**Student:** The logical effort per input of an $n$-input gate is supposed to be

$$g_{\mathrm{NAND}}=\frac{n+\mu}{1+\mu},\qquad g_{\mathrm{NOR}}=\frac{1+n\mu}{1+\mu}.\tag{1}$$

That treats $n$ transistors in series like $n$ resistors. A saturated transistor isn't a resistor, so why should I believe it?

**Lecturer:** Fix the terms first. All transistors have channel length $L$ and a gate capacitance proportional to their width. The reference inverter has an nMOS of width 1 and a pMOS of width $\mu$, chosen so that both have the same drive, meaning saturation current at full gate voltage. Inputs are steps, and we leave out the capacitances of the gate's own output and internal nodes. A constant current $I$ moves a load $C_L$ through half the supply $V_{DD}$ in the time $C_LV_{DD}/2I$. At a fixed ratio of load to input capacitance $C_{\mathrm{in}}$, the delay relative to the inverter's is then

$$g=\frac{C_{\mathrm{in}}}{C_{\mathrm{inv}}}\,\frac{I_{\mathrm{inv}}}{I}.\tag{2}$$

In a NAND's slowest rising transition one pMOS conducts, so each pMOS gets width $\mu$. The $n$ series nMOS each get the width $w_n$ that restores the inverter's drive. Hence

$$g_{\mathrm{NAND}}=\frac{w_n+\mu}{1+\mu}.\tag{3}$$

In the NOR the pMOS are stacked instead. Equation (1) is the claim $w_n=n$.

**Student:** And that is the step I doubt.

**Lecturer:** Then we derive it. Ground the bottom of the stack and put all its gates at $V_{DD}$. Assume a constant threshold $V_T$, write $V_{\mathrm{ov}}=V_{DD}-V_T$, and use the gradual-channel charge per area, $C_{\mathrm{ox}}(V_{\mathrm{ov}}-V)$. Here $C_{\mathrm{ox}}$ is the oxide capacitance per area and $V(y)$ the channel potential. Let the current be pure drift, with electron speed

$$v=\frac{bE}{1+E/E_c},\qquad E=\frac{dV}{dy}.$$

I call the mobility $b$ because $\mu$ is taken. The speed tends to $bE_c$ at high field, and the long-channel assumption is $E_c\to\infty$. For width $W$, the current $I=WC_{\mathrm{ox}}(V_{\mathrm{ov}}-V)v$ rearranges to

$$I\left(1+\frac{1}{E_c}\frac{dV}{dy}\right)=WbC_{\mathrm{ox}}(V_{\mathrm{ov}}-V)\frac{dV}{dy}.$$

Integrate along transistor $k$, from its source at $V_{k-1}$ to its drain at $V_k$:

$$I\left(L+\frac{V_k-V_{k-1}}{E_c}\right)=WbC_{\mathrm{ox}}\left[V_{\mathrm{ov}}V-\frac{V^2}{2}\right]_{V_{k-1}}^{V_k}.$$

The same current passes through every transistor, so the internal voltages cancel when we add the $n$ equations. With output voltage $V_D$,

$$I=WbC_{\mathrm{ox}}\,\frac{V_{\mathrm{ov}}V_D-V_D^2/2}{nL+V_D/E_c}.\tag{4}$$

**Student:** So the stack is one transistor of length $nL$, nonlinear or not. Doesn't that prove $w_n=n$?

**Lecturer:** It does when $E_c\to\infty$. Then the current depends on $W$ and $n$ through $W/n$, and an $n$-fold width reproduces the inverter's whole curve. Dropping $V_D/E_c$ beside $nL$ is where the long-channel assumption enters. Keep that term and it appears once in the denominator, however many transistors you stack. The denominator grows less than $n$-fold.

**Student:** But (4) has a maximum in $V_D$, and you defined the drive in saturation.

**Lecturer:** That maximum marks saturation, and we take the current to stay constant at higher $V_D$. Setting $dI/dV_D=0$ gives $V_{\mathrm{ov}}-V_{\mathrm{sat}}=V_{\mathrm{sat}}^2/(2nE_cL)$, so

$$V_{\mathrm{sat}}=\frac{2V_{\mathrm{ov}}}{1+\sqrt{1+2x/n}},\qquad I_{\mathrm{sat}}=\frac{WbC_{\mathrm{ox}}V_{\mathrm{sat}}^2}{2nL},\qquad x=\frac{V_{\mathrm{ov}}}{E_cL}.\tag{5}$$

**Student:** What if a lower transistor saturates first? Your sum would be invalid.

**Lecturer:** The condition for the maximum turns the current into $I_{\mathrm{sat}}=WC_{\mathrm{ox}}(V_{\mathrm{ov}}-V_{\mathrm{sat}})\,bE_c$. So the electrons reach their limiting speed at the top drain. Further down, $V$ is smaller and the charge larger, and the same current flows at a lower speed. The lower transistors are therefore unsaturated.

Now equate $I_{\mathrm{sat}}$ for a stack of width $w_n$ with that of a single transistor of width 1:

$$w_n=\left(\frac{\sqrt n+\sqrt{n+2x}}{1+\sqrt{1+2x}}\right)^2.\tag{6}$$

For $n>1$ and $x>0$ the numerator in the bracket exceeds the denominator. It is also less than $\sqrt n$ times the denominator, because $n+2x<n(1+2x)$. Thus $1<w_n<n$, with $w_n\to n$ as $x\to0$ and $w_n\to1$ as $x\to\infty$. In this model (1) overestimates the effort.

**Student:** By how much, to first order?

**Lecturer:** Expand (6):

$$w_n=n-(n-1)\,x+\frac{(n-1)(5n+1)}{4n}\,x^2+\dots$$

Inserting the linear term in (3) gives the first correction,

$$\Delta g_{\mathrm{NAND}}\simeq-\frac{n-1}{1+\mu}\,x.\tag{7}$$

For the NOR the same argument gives $g_{\mathrm{NOR}}=(1+\mu w_n)/(1+\mu)$, with $w_n$ evaluated at the pMOS parameter $x_p$. Its first correction is $-\mu(n-1)x_p/(1+\mu)$.

**Student:** You've held $\mu$ fixed. Velocity saturation changes the inverter's currents too.

**Lecturer:** We defined $\mu$ as the width ratio that gives equal drive with the transistors as they are, so it already contains that change. The NAND's conducting pMOS is a copy of the inverter's, and their currents match whatever law they obey.

**Student:** Then try a NAND3 in 250 nm silicon CMOS with $\mu$ = 2.5. Equation (1) gives 1.57.

**Lecturer:** Take $L$ = 250 nm, and assume $V_{DD}$ = 2.5 V, $V_T$ = 0.5 V and $E_c$ = 4.0 × 10⁴ V/cm. These three are round model parameters, so the numbers that follow are the model's. They give $x$ = 2.0.

**Student:** Then your first-order width is −1.0. A negative width!

**Lecturer:** Yes. Equation (6) has a branch point at $x=-1/2$, so its series diverges for $x>1/2$, and we must use the closed form. For comparison, a channel of 5000 nm at the same voltages has $x$ = 0.10. There (7) gives a correction of −0.0571, against −0.0505 from (3) and (6).

At 250 nm, (6) gives $w_3$ = 1.83 in place of 3. The effort is 1.24 in place of 1.57, a correction of −0.334. That is a reduction by 21 percent.

The effort from (3) and (6) falls ever more slowly below the long-channel value (1) as $x$ grows, while the first-order line from (7) follows it only at small $x$ and then drops far too low. The plot is for the NAND3 with $\mu$ held at 2.5. The vertical lines mark $x=1/2$, beyond which the series diverges, and our 250 nm channel at $x$ = 2.0.

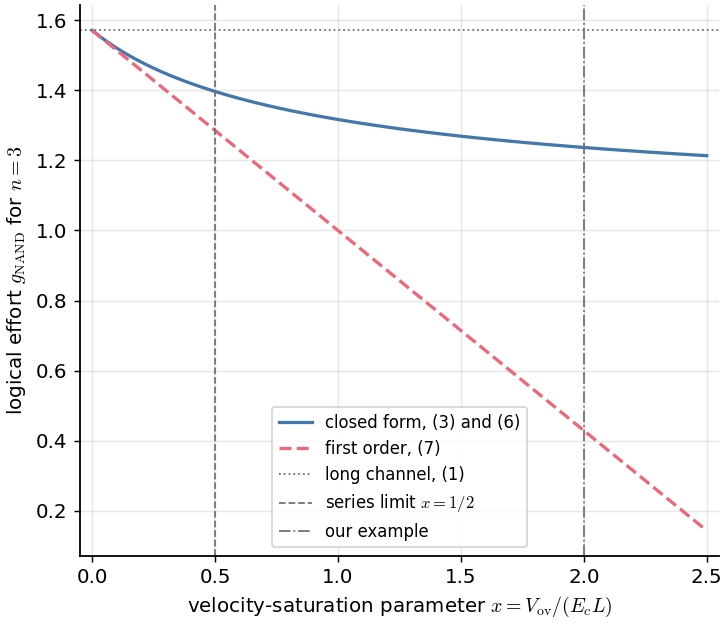

**Student:** You matched saturation currents, though. Does the stack stay saturated while the output falls to half the supply, 1.25 V?

**Lecturer:** The inverter does, since its $V_{\mathrm{sat}}$ is 1.24 V. The stack leaves saturation earlier, at 1.58 V. Its delay is $C_L\int dV_D/I$, which exceeds the constant-current value by the factor

$$\rho=\frac{2}{V_{DD}}\left[V_{DD}-V_{\mathrm{sat}}+\int_{V_{DD}/2}^{V_{\mathrm{sat}}}\frac{I_{\mathrm{sat}}}{I(V_D)}\,dV_D\right].$$

With (4) this is 1.0028. Matching delays therefore requires the width $\rho w_3$, which moves the effort from 1.2372 to 1.2386. That shift is less than a hundredth of the correction we just found.

**Student:** Suppose I ignore all this and draw the nMOS with width 3 anyway.

**Lecturer:** Then your input capacitance is the one behind (1), and your pull-down has 1.64 times the inverter's drive. By (2), the rising transition keeps the effort 1.57, while the falling one has 0.959. Their mean is 1.27. With width 1.83 both transitions have the effort 1.24, which is lower than that mean.